# Why does a suddenly contacted level fill with ripples that decay at half the tunnelling rate?

I have a single level in a GaAs quantum dot. A gate pulse opens a barrier at $t=0$ and connects the level to a lead. The tunnelling width is $\Gamma=$ 0.01 meV. A rate equation with constant coefficients gives an empty level the occupation $n(t)=n_\infty(1-e^{-\Gamma t/\hbar})$. The Keldysh formula for the same problem contains an extra term that oscillates at the frequency $|\mu-\varepsilon|/\hbar$ and carries $e^{-\Gamma t/2\hbar}$ instead of $e^{-\Gamma t/\hbar}$. How is that formula derived, where does the half rate come from, and what does it give for my dot?

---

## Answer

Each lead energy contributes to the occupation through the squared modulus of an amplitude with two parts: a steady part, and a transient that decays as $e^{-\Gamma t/2\hbar}$. The ripple is their cross term, so it contains the transient to the first power. The sharp Fermi edge then adds a factor $1/t$ at zero temperature, or a thermal exponential at finite temperature.

### Premises and conventions

The Hamiltonian for $t>0$ is

$$H=\varepsilon d^\dagger d+\sum_{k\alpha}\varepsilon_{k\alpha}c^\dagger_{k\alpha}c_{k\alpha}+\sum_{k\alpha}\left(V_{k\alpha}d^\dagger c_{k\alpha}+V^*_{k\alpha}c^\dagger_{k\alpha}d\right).$$

1. There is one spin-polarised level, and there are no interactions.
2. For $t<0$ all $V_{k\alpha}$ vanish. The initial state is a product of a dot state with $\langle d^\dagger d\rangle=n_0$ and equilibrium leads with chemical potentials $\mu_\alpha$ and a common temperature $T$. This is the partitioned initial condition.
3. At $t=0$ the couplings jump to constant values, while $\varepsilon$ stays fixed.
4. The widths $\Gamma_\alpha=2\pi\sum_k|V_{k\alpha}|^2\delta(E-\varepsilon_{k\alpha})$ do not depend on $E$ (wide-band limit), and $\Gamma=\sum_\alpha\Gamma_\alpha>0$.

The widths are energies. I write $x=E-\varepsilon$ and $\Delta_\alpha=\mu_\alpha-\varepsilon$, so the Fermi function is $f_\alpha=1/(e^{(x-\Delta_\alpha)/k_BT}+1)$. The Green's functions are

$$G^r(t,t')=-\frac{i}{\hbar}\theta(t-t')\langle\{d(t),d^\dagger(t')\}\rangle,\qquad G^<(t,t')=\frac{i}{\hbar}\langle d^\dagger(t')d(t)\rangle,$$

with $G^a(t,t')=[G^r(t',t)]^*$. Hence $n(t)=-i\hbar\,G^<(t,t)$.

### Step 1: eliminate the leads

The Heisenberg equations are

$$i\hbar\dot d=\varepsilon d+\sum_{k\alpha}V_{k\alpha}c_{k\alpha},\qquad i\hbar\dot c_{k\alpha}=\varepsilon_{k\alpha}c_{k\alpha}+V^*_{k\alpha}d.$$

Solving the second equation from $t=0$ and inserting it into the first gives

$$i\hbar\dot d(t)=\varepsilon d(t)+\xi(t)-\frac{i}{\hbar}\int_0^t dt_1\,M(t-t_1)\,d(t_1),$$

$$\xi(t)=\sum_{k\alpha}V_{k\alpha}e^{-i\varepsilon_{k\alpha}t/\hbar}c_{k\alpha}(0),\qquad M(\tau)=\sum_{k\alpha}|V_{k\alpha}|^2e^{-i\varepsilon_{k\alpha}\tau/\hbar}.$$

To take the wide-band limit, start from the Lorentzian width $\Gamma W^2/(E^2+W^2)$. Its kernel is $M(\tau)=\tfrac12\Gamma W e^{-W|\tau|/\hbar}$. As $W\to\infty$ this becomes a narrow peak, of which the integral covers the half with $\tau>0$. Since

$$\frac1\hbar\int_0^\infty d\tau\,\frac{\Gamma W}{2}e^{-W\tau/\hbar}=\frac{\Gamma}{2},$$

the memory term becomes $-\tfrac{i}{2}\Gamma d(t)$, and

$$i\hbar\dot d=\left(\varepsilon-\tfrac{i}{2}\Gamma\right)d+\xi(t).$$

### Step 2: the retarded function

With $u(t)=e^{-i(\varepsilon-i\Gamma/2)t/\hbar}$, the solution from any earlier time $t'\ge0$ is

$$d(t)=u(t-t')d(t')-\frac{i}{\hbar}\int_{t'}^t dt_1\,u(t-t_1)\xi(t_1).$$

In the wide-band limit $\{\xi(t_1),\xi^\dagger(t_2)\}=\hbar\Gamma\delta(t_1-t_2)$. The operator $d^\dagger(t')$ contains $d^\dagger(0)$ and $\xi^\dagger(t_2)$ with $t_2<t'$, so it anticommutes with $\xi(t_1)$ for $t_1>t'$. With $\{d(t'),d^\dagger(t')\}=1$ this leaves

$$G^r(t,t')=-\frac{i}{\hbar}\theta(t-t')\,e^{-i(\varepsilon-i\Gamma/2)(t-t')/\hbar}.$$

### Step 3: the Keldysh equation with its initial term

Setting $t'=0$ in the operator solution gives

$$d(t)=i\hbar G^r(t,0)d(0)+\int_0^tdt_1\,G^r(t,t_1)\xi(t_1).$$

Insert this into $G^<$. The cross averages $\langle d^\dagger(0)\xi(t)\rangle$ vanish by premise 2, so

$$G^<(t,t')=\hbar^2G^r(t,0)G^<(0,0)G^a(0,t')+\int_0^t\!dt_1\int_0^{t'}\!dt_2\,G^r(t,t_1)\Sigma^<(t_1,t_2)G^a(t_2,t').$$

The lesser self-energy is the lead correlation function:

$$\Sigma^<(t_1,t_2)=\frac{i}{\hbar}\langle\xi^\dagger(t_2)\xi(t_1)\rangle=\frac{i}{\hbar}\sum_\alpha\Gamma_\alpha\int\frac{dE}{2\pi}f_\alpha(E)e^{-iE(t_1-t_2)/\hbar}.$$

### Step 4: the occupation

At equal times the first term gives $n_0|u(t)|^2=n_0e^{-\Gamma t/\hbar}$. In the second term I do the time integrals first, at fixed $E$. They factorise into an amplitude and its complex conjugate:

$$\int_0^tdt_1\,G^r(t,t_1)e^{-iEt_1/\hbar}=e^{-iEt/\hbar}a(x,t),$$

$$a(x,t)=-\frac{i}{\hbar}\int_0^td\tau\,e^{i(x+i\Gamma/2)\tau/\hbar}=\frac{1-e^{i(x+i\Gamma/2)t/\hbar}}{x+i\Gamma/2}.$$

Therefore

$$\boxed{n(t)=n_0e^{-\Gamma t/\hbar}+\sum_\alpha\Gamma_\alpha\int\frac{dE}{2\pi}f_\alpha(E)\frac{\left|1-e^{i(E-\varepsilon+i\Gamma/2)t/\hbar}\right|^2}{(E-\varepsilon)^2+\Gamma^2/4}}$$

The integrand falls as $1/E^2$ towards the band bottom, so the integral converges. The numerator is

$$1+e^{-\Gamma t/\hbar}-2e^{-\Gamma t/2\hbar}\cos(xt/\hbar).$$

The last term is the interference term, and it carries the half rate.

### Step 5: an equivalent rate equation

Differentiating the squared amplitude gives

$$\hbar\frac{\partial|a|^2}{\partial t}+\Gamma|a|^2=-2\,\mathrm{Im}\,a.$$

For $t>0$ the energy integral of the right side converges uniformly on closed time intervals, so the derivative may be taken under the integral:

$$\hbar\dot n=-\Gamma n+\sum_\alpha\Gamma_\alpha S_\alpha(t),\qquad S_\alpha(t)=\frac1\pi\int dx\,f_\alpha\,(-\mathrm{Im}\,a).$$

The rate equation in the question replaces $S_\alpha(t)$ by its final value. To find $S_\alpha(t)$ itself, use

$$-\mathrm{Im}\,a=\frac1\hbar\int_0^td\tau\,e^{-\Gamma\tau/2\hbar}\cos(x\tau/\hbar)$$

and first fill all states up to a sharp edge at $x$:

$$P(x,t)=\frac1\pi\int_{-\infty}^{x}dx'\,(-\mathrm{Im}\,a(x',t)).$$

The part from $0$ to $x$ is elementary. The part from $-\infty$ to $0$ is half of the integral over the whole axis, because the integrand is even. The whole integral is

$$\lim_{L\to\infty}\frac2\pi\int_0^td\tau\,e^{-\Gamma\tau/2\hbar}\frac{\sin(L\tau/\hbar)}{\tau}=1$$

by Dirichlet's integral. Hence

$$P(x,t)=\frac12+\frac1\pi\int_0^td\tau\,e^{-\Gamma\tau/2\hbar}\frac{\sin(x\tau/\hbar)}{\tau}.$$

Integration by parts gives $S_\alpha=\int dx\,(-\partial f_\alpha/\partial x)P(x,t)$. The weight is even about $\Delta_\alpha$, and its Fourier transform is known:

$$\int dx\left(-\frac{\partial f_\alpha}{\partial x}\right)\sin\frac{x\tau}{\hbar}=\frac{\pi k_BT\tau/\hbar}{\sinh(\pi k_BT\tau/\hbar)}\sin\frac{\Delta_\alpha\tau}{\hbar}.$$

So

$$S_\alpha(t)=\frac12+\int_0^td\tau\,K_\alpha(\tau),\qquad K_\alpha(\tau)=\frac{k_BT}{\hbar}\,\frac{e^{-\Gamma\tau/2\hbar}\sin(\Delta_\alpha\tau/\hbar)}{\sinh(\pi k_BT\tau/\hbar)}.$$

Right after contact $S_\alpha=\tfrac12$ for every finite $\Delta_\alpha$, and the initial slope is $\hbar\dot n(0^+)=\Gamma(\tfrac12-n_0)$.

Solving the linear rate equation and exchanging the two time integrals gives a form without an infinite energy range:

$$n(t)=n_0e^{-\Gamma t/\hbar}+\sum_\alpha\frac{\Gamma_\alpha}{\Gamma}\left[\frac{1-e^{-\Gamma t/\hbar}}2+\int_0^td\tau\,K_\alpha(\tau)\left(1-e^{-\Gamma(t-\tau)/\hbar}\right)\right].$$

For $t\to\infty$ it gives $n_\infty=\sum_\alpha(\Gamma_\alpha/\Gamma)S_\alpha(\infty)$. At $T=0$ this is

$$n_\infty=\sum_\alpha\frac{\Gamma_\alpha}{\Gamma}\left[\frac12+\frac1\pi\arctan\frac{2\Delta_\alpha}{\Gamma}\right].$$

### Step 6: isolate the ripple

The interference term in the boxed formula needs

$$C_\alpha(t)=\int dx\,\frac{f_\alpha\cos(xt/\hbar)}{x^2+\Gamma^2/4}=\mathrm{Re}\int dx\,\frac{f_\alpha e^{ixt/\hbar}}{x^2+\Gamma^2/4}.$$

Take $T>0$, $t>0$ and $\Delta_\alpha\neq0$, and close the contour in the upper half-plane on arcs that pass between the poles of $f_\alpha$. The arc contribution vanishes, because $f_\alpha$ stays bounded there and the denominator grows as $|x|^2$. Two kinds of poles are enclosed:

- The Lorentzian has a pole at $x=i\Gamma/2$.
- The Fermi function has poles at $x=\Delta_\alpha+i\nu_m$, with $\nu_m=(2m+1)\pi k_BT$, $m=0,1,2,\dots$ and residue $-k_BT$.

The residue theorem gives

$$C_\alpha(t)=\frac{2\pi}{\Gamma}e^{-\Gamma t/2\hbar}\,\mathrm{Re}f_\alpha(\varepsilon+i\Gamma/2)+2\pi k_BT\sum_{m=0}^\infty e^{-\nu_mt/\hbar}\,\mathrm{Im}\frac{e^{i\Delta_\alpha t/\hbar}}{(\Delta_\alpha+i\nu_m)^2+\Gamma^2/4}.$$

In $n(t)$ this is multiplied by $-(\Gamma_\alpha/\pi)e^{-\Gamma t/2\hbar}$. The two non-oscillating terms of the numerator contribute $n_\infty(1+e^{-\Gamma t/\hbar})$. Together,

$$n(t)=n_\infty+e^{-\Gamma t/\hbar}\left[n_0+n_\infty-2\sum_\alpha\frac{\Gamma_\alpha}{\Gamma}\mathrm{Re}f_\alpha(\varepsilon+i\Gamma/2)\right]+n_{\rm osc}(t),$$

$$n_{\rm osc}(t)=-2k_BT\,e^{-\Gamma t/2\hbar}\sum_\alpha\Gamma_\alpha\sum_{m=0}^\infty e^{-\nu_mt/\hbar}\,\mathrm{Im}\frac{e^{i\Delta_\alpha t/\hbar}}{(\Delta_\alpha+i\nu_m)^2+\Gamma^2/4}.$$

The Lorentzian pole supplies a second factor $e^{-\Gamma t/2\hbar}$, so its part decays at the full rate and does not oscillate. The oscillation comes from the Fermi edge. Two limits follow.

**Finite temperature, $\pi k_BTt\gg\hbar$.** The term $m=0$ dominates the sum, and the ripple decays as

$$e^{-(\Gamma/2+\pi k_BT)t/\hbar}.$$

**Zero temperature.** The spacing of the $\nu_m$ is $2\pi k_BT$, so $2\pi k_BT\sum_m$ becomes $\int_0^\infty d\nu$. At late times the factor $e^{-\nu t/\hbar}$ restricts $\nu$ to a range of order $\hbar/t$. The denominator may then be taken at $\nu=0$, and to leading order in $1/t$

$$n_{\rm osc}(t)\simeq-\sum_\alpha\frac{\hbar\Gamma_\alpha}{\pi t}\,e^{-\Gamma t/2\hbar}\,\frac{\sin(\Delta_\alpha t/\hbar)}{\Delta_\alpha^2+\Gamma^2/4}.$$

### Step 7: numbers for the GaAs dot

With one lead, $\Gamma_\alpha=\Gamma$. The formula needs $\Gamma$, $\Delta$, $T$ and $n_0$, and no bulk parameter of GaAs enters it. I take your $\Gamma=$ 0.01 meV and an initially empty level. I assume that the level lies $\Delta=$ 0.04 meV below the chemical potential and that the lead is at $T=$ 0.02 K. The results belong to this model dot.

The time scales are:

- filling time $\hbar/\Gamma=$ 65.8 ps
- ripple period $2\pi\hbar/\Delta=$ 103 ps
- late-time ripple damping time $\hbar/(\Gamma/2+\pi k_BT)=$ 63.2 ps

The time integral of Step 5 gives $n_\infty=$ 0.960 and the following occupations. The last column is the law from the question with the same $n_\infty$.

| $t$ (ps) | $n(t)$ | $n_\infty(1-e^{-\Gamma t/\hbar})$ |
|---|---|---|
| 10 | 0.0840 | 0.135 |
| 50 | 0.466 | 0.511 |
| 100 | 0.735 | 0.750 |
| 200 | 0.911 | 0.914 |

At all four times the level is emptier than the constant-rate law predicts. The filling term $S(t)$ starts at $\tfrac12$ and rises until $K$ first changes sign, at $t=\pi\hbar/\Delta=$ 51.7 ps. There it reaches 1.015, which is above its final value $n_\infty$. This overshoot is the ripple as it appears in the filling rate.

After its overshoot, $S(t)$ dips below $n_\infty$ before it settles, whereas the constant-rate law uses the value $n_\infty$ from the start. The plot shows $S(t)$ for the model dot, with $\Gamma=$ 0.01 meV, $\Delta=$ 0.04 meV and $T=$ 0.02 K held fixed.

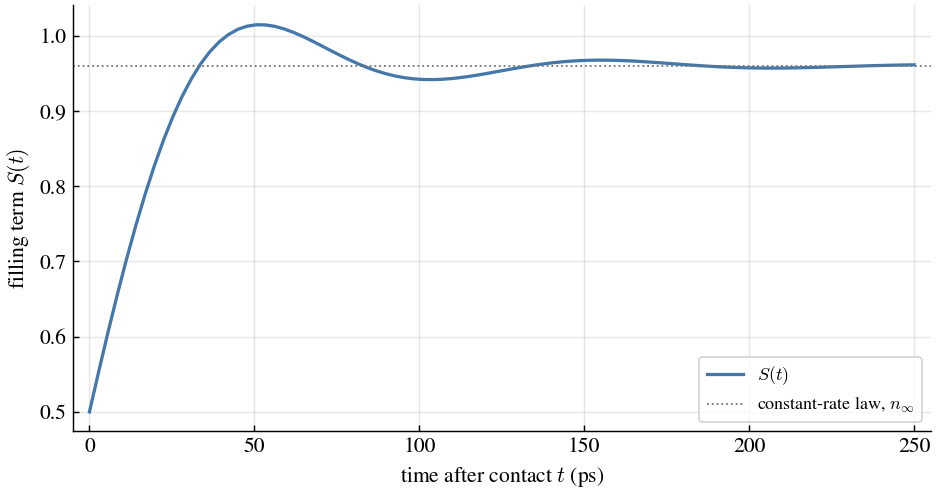

